An oxygen tracer in a fluorite-type oxide moves by changing places with a vacancy on a simple cubic lattice of oxygen sites. Right after a jump, the vacancy sits behind the tracer and may pull it back. Let $\theta_1$ be the angle between one jump and the next, and let $A=-\langle\cos\theta_1\rangle$. The curves show when $A$ builds up, calculated from the random walk of a single vacancy that hops at equal rates in all directions.

The quantity to estimate is the correlation factor $f$: the tracer's mean square displacement after many jumps, divided by that of a walker whose jumps are independent. On this lattice each jump passes on, on average, $-A$ times itself to the next, so a geometric series gives

$$f=1+2\sum_{j\ge1}(-A)^j=\frac{1-A}{1+A}.$$

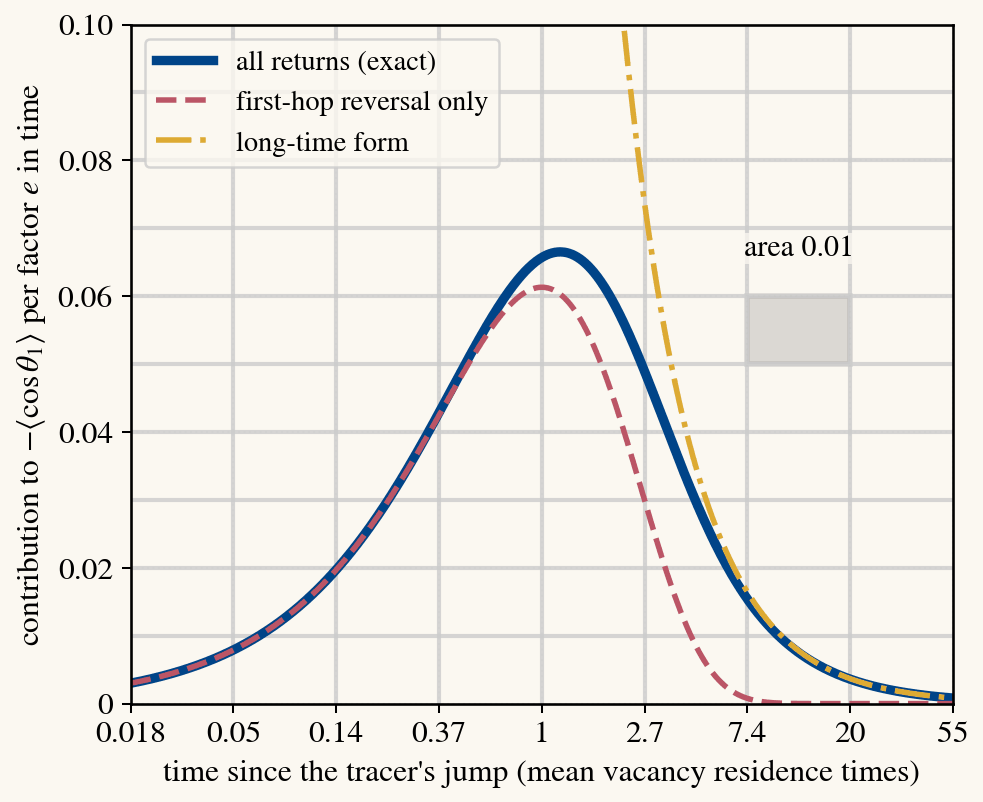

**Grey rectangle, upper right.** This is your unit of counting. Each column spans a factor $e$ in time, so its width is 1 in $\ln t$, and areas under the curves add up directly to $A$. Every grid cell has the same area as the grey one.

**Vertical line at 0.05, where blue and dashed run together.** Read the height and divide it by the time. The quotient is the rate of reversal per residence time, and it lies close to the reciprocal of a whole number: the number of neighbours the vacancy can hop to. So early on there is just one process, in which the vacancy's first hop takes it straight back through the tracer. This also fixes the whole area under the dashed curve without counting, because the first hop picks that one direction out of six: $1/6\approx0.167$.

**Top of the dashed hump.** The maximum marks the time at which a short step along the logarithmic axis adds most area, which is different from the moment when reversal is most frequent. Per unit of time, first-hop reversal has the rate $e^{-t}/6$, highest immediately after the jump. Multiplying by $t$, as the logarithmic axis requires, makes the hump. The blue maximum lies slightly later because longer excursions have begun to count.

**Gap between blue and dashed at 2.7.** Here the vacancy has often wandered off and come back, and it still favours the side it started from. The lattice shows why. To return to its starting site and then reverse the tracer, the vacancy needs three hops: out, back, exchange. To push the tracer forward, it must first walk around to the far side, which makes the exchange its fifth hop at the earliest. The three-hop route alone contributes

$$\frac56\cdot\frac16\cdot\frac16=\frac{5}{216}\approx0.023.$$

Now measure all the longer excursions together. Read the vertical gap between blue and dashed at the lines 1, 2.7, 7.4 and 20 and at the right edge, then add the five numbers. Since the columns have width 1, the sum is the area between the curves. Compare it with 0.023: the shortest detour supplies rather more than half of it.

**Where yellow closes in on blue, near 7.4.** From about here on, the vacancy's walk looks like ordinary diffusion. It can still return late, at a rate that falls as $t^{-3/2}$, but the imbalance between the near and far sides of the tracer fades faster, as $t^{-5/2}$. The factor $t$ from the logarithmic axis turns this into the $t^{-3/2}$ of the yellow curve. For such a power law, the area to the right of any point is two thirds of the height there. Apply that to the yellow curve at 7.4 and you get about one grey rectangle. Everything the vacancy does after some seven residence times is therefore worth only about a twentieth of $A$.

**Right edge, at 55.** The same two-thirds rule shows that what lies beyond the frame is well below a tenth of a rectangle. Other vacancies are absent from this calculation, which is sound if they are dilute and do not interact. With one vacancy per $10^4$ oxygen sites, the mean interval between tracer jumps is $10^4$ residence times, more than five columns beyond this edge. By the time a fresh vacancy typically arrives, the old one has given up practically all its directional memory.

**The whole area under blue.** Add your gap area to the known part:

$$A\approx\frac16+\text{(your gap area)},\qquad f=\frac{1-A}{1+A}.$$

You should land near 0.65. First-hop reversal alone would give $f=(5/6)/(7/6)=5/7\approx0.71$, so the strip between the two curves accounts for the difference. The estimate forgives an unsteady eye: an error of one full grey rectangle in the gap shifts $f$ by only about 0.014.